# Is a lithium-drifted Ge layer field-uniform after cooling?

**Question.** A planar p-type Ge diode has lithium donors on its n side. It is held at 320 K under a reverse bias $V$ = 500 V for $t$ = 10⁶ s, starting from a compensated layer of width $W_0$ = 0.1 mm. It is then cooled and biased at $V_b$ = 1000 V. How wide is the compensated layer, and what field does it have at its edges when cold? My attempt gives the same field everywhere. Is that right?

**Answer.** The width is right, but the field is wrong. The attempt leaves out the charge of thermally generated carriers, which the lithium profile records during the drift.

## Conventions and model

The layer runs from $x=0$ (n side, positive) to $x=W$ (p side). The field $E$ is positive along $+x$, the direction in which Li⁺ drifts. $N$ is the lithium density, $N_A$ the uniform acceptor density, $n$ and $p$ the electron and hole densities, and $e>0$ the elementary charge.

All impurities are ionised, no lithium is paired with acceptors, and diffusion currents are omitted. The whole bias drops across the layer.

These parameters are assumed for the model:

- lithium diffusion coefficient $D$ = 2.5 × 10⁻¹¹ cm²/s at the drift temperature
- acceptor density $N_A$ = 10¹⁴ cm⁻³
- uniform thermal generation rate $g$ = 5 × 10¹⁶ cm⁻³ s⁻¹ during the drift
- one mobility $\mu_c$ = 3000 cm²/(V s) for both electrons and holes

The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$ with $\varepsilon_r$ = 16.2 (300 K, Ioffe Institute), and the model uses this value at both temperatures.

## The attempt (wrong: its cold field is false)

> 1. The Einstein relation gives the lithium mobility $\mu=eD/(k_BT)$ = 9.07 × 10⁻¹⁰ cm²/(V s).
> 2. The layer is neutral, so $N=N_A$ throughout it.
> 3. With no net charge the field is $E=V/W$. The foremost ions carry the layer's edge with them, so
> $$\frac{dW}{dt}=\frac{\mu V}{W},\qquad W=\sqrt{W_0^2+2\mu Vt}.$$
> This gives $W$ = 9.52 mm.
> 4. Cooling leaves $N=N_A$. The cold field is therefore $V_b/W$ = 1050 V/cm everywhere, edges included, and any reverse bias depletes the whole layer.

## The symptom

Put the generated carriers into the attempt's own uniform field. Let them leave the layer without recombining, with no injection from outside. Electrons drift towards $x=0$ and holes towards $x=W$, so in the steady state their fluxes are

$$n\mu_cE=g(W-x),\qquad p\,\mu_cE=gx.$$

With $E=V/W$ the difference is

$$s(x)\equiv n-p=\frac{gW}{\mu_cV}\,(W-2x).$$

If $N=N_A$, Poisson's equation reads $\varepsilon\,dE/dx=-es$. From the edge to the middle the field would then fall by

$$\Delta E=\frac{e}{\varepsilon}\int_0^{W/2}s\,dx=\frac{egW^3}{4\varepsilon\mu_cV},$$

which is 804 V/cm. The supposedly uniform field is 525 V/cm. The computed change exceeds the field itself, so the attempt contradicts itself.

The ratio $\Delta E/(V/W)$ grows as $W^4$ at fixed $V$ and $g$, which is why the contradiction appears in thick layers.

## The faulty line

It is line 2. Neutrality involves four charge densities, not two:

$$N-N_A+p-n=0\quad\Rightarrow\quad N-N_A=n-p=s(x).$$

Lithium is in excess near the n side and in deficit near the p side.

## The mended derivation

**Does lithium reach this profile?** Write $\delta=N-N_A$. Lithium conservation is $\partial N/\partial t+\partial(\mu NE)/\partial x=0$, and Poisson's equation is $\varepsilon\,\partial E/\partial x=e(\delta-s)$. Following an ion, and replacing $N$ by $N_A$ in the prefactor, gives

$$\frac{d\delta}{dt}=-\frac{\delta-s}{\tau},\qquad \tau=\frac{\varepsilon}{e\mu N_A}.$$

Here $\tau$ = 98.7 s, less than a thousandth of the drift time.

The target $s$ also changes along the ion's path. With $dx/dt=dW/dt=\mu V/W$,

$$\frac{ds}{dt}=-\frac{2g\mu}{\mu_c}\frac{x}{W}.$$

Let each ion start with $\delta=s$, either at the beginning of the drift or on entering the layer. Since $0\le x\le W$, integrating the relaxation equation gives

$$|\delta-s|\le\frac{2g\mu\tau}{\mu_c}=\frac{2g\varepsilon}{e\mu_cN_A}.$$

Relative to the edge value $s(0)=gW^2/(\mu_cV)$, this bound is 9.9 × 10⁻⁵. Lithium therefore follows the carrier charge closely.

**Does the growth law survive?** The remaining charge changes the field across the layer by at most $2gW/(\mu_cN_A)$. As a fraction of $V/W$ this is $2s(0)/N_A$ = 6.0 × 10⁻⁴. To this order the drift field is uniform after all, because lithium cancels the carrier charge. Line 3 stands:

$$W=\sqrt{W_0^2+2\mu Vt}.$$

This is Pell's law. $N_A$ drops out of it under the stated premise of no pairing.

**What remains after cooling?** Let the cooling be too quick for lithium to move, and let generation be zero in the cold state. The bias sweeps out the carriers, but the lithium profile stays. The net charge density is now $+es(x)$, so

$$E(x)=E_0+\frac{egW}{\varepsilon\mu_cV}\,x(W-x).$$

The field is lowest at the two edges, where it equals $E_0$, and highest in the middle. Integrating over the layer gives

$$V_b=E_0W+V_{\rm dep},\qquad V_{\rm dep}=\frac{egW^4}{6\varepsilon\mu_cV}.$$

Hence

$$E_0=\frac{V_b-V_{\rm dep}}{W},\qquad E(W/2)=\frac{V_b+V_{\rm dep}/2}{W}.$$

A fully depleted layer whose field nowhere reverses requires $V_b\ge V_{\rm dep}$.

Integrating Poisson's equation over the lithium charge left after cooling gives the field profile $E(x)$, plotted here with the attempt's uniform field for the model diode at $V_b$ = 1000 V. The layer width is fixed at $W$ = 9.52 mm, and the lithium profile is the one left by the drift at $V$ = 500 V with $g$ = 5 × 10¹⁶ cm⁻³ s⁻¹. The mended field lies below the attempt's value near both edges and above it in the middle.

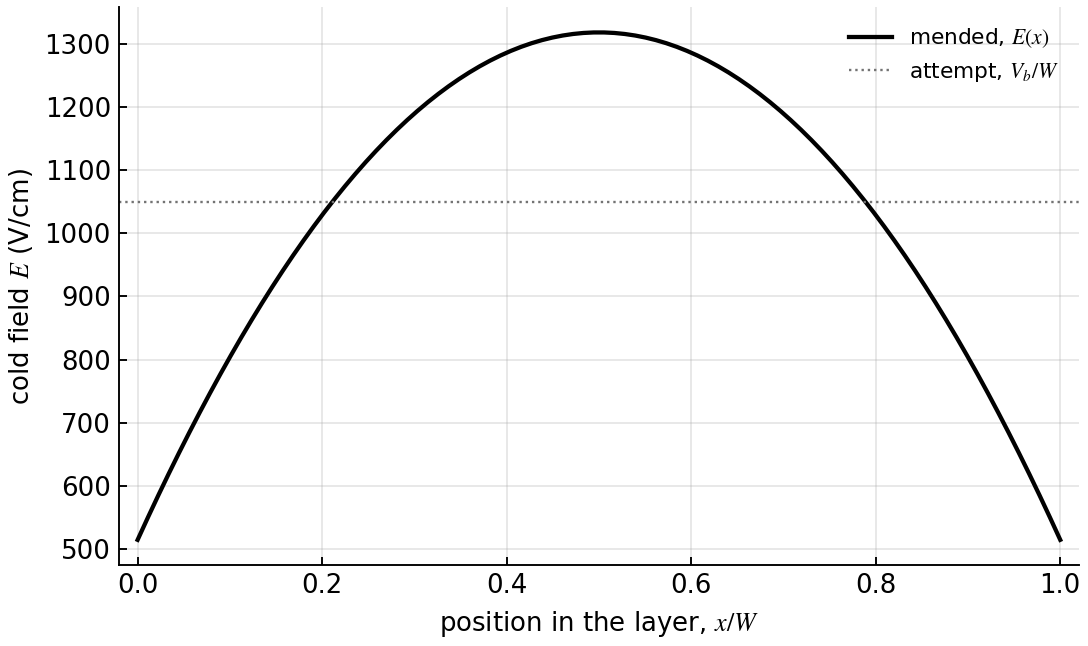

## Size of the error

For the model diode drifted at 320 K:

| Quantity | Attempt | Mended |
|---|---|---|
| Layer width (mm) | 9.52 | 9.52 |
| Excess lithium at $x=0$ (cm⁻³) | 0 | 3.02 × 10¹⁰ |
| Bias needed for full depletion (V) | 0 | 510 |
| Cold field at the edges (V/cm) | 1050 | 514 |
| Cold field in the middle (V/cm) | 1050 | 1320 |

The attempt overstates the edge field by a factor of 2.04. The lithium excess responsible is less than a thousandth of $N_A$, yet its charge adds up over half the thickness of the layer.

At half the width, with the same $V$ and $g$ during the drift, $V_{\rm dep}$ would be 16 times smaller, or 31.9 V. So keep Pell's law for the width, but replace $N=N_A$ by $N=N_A+n-p$ before working out the cold field.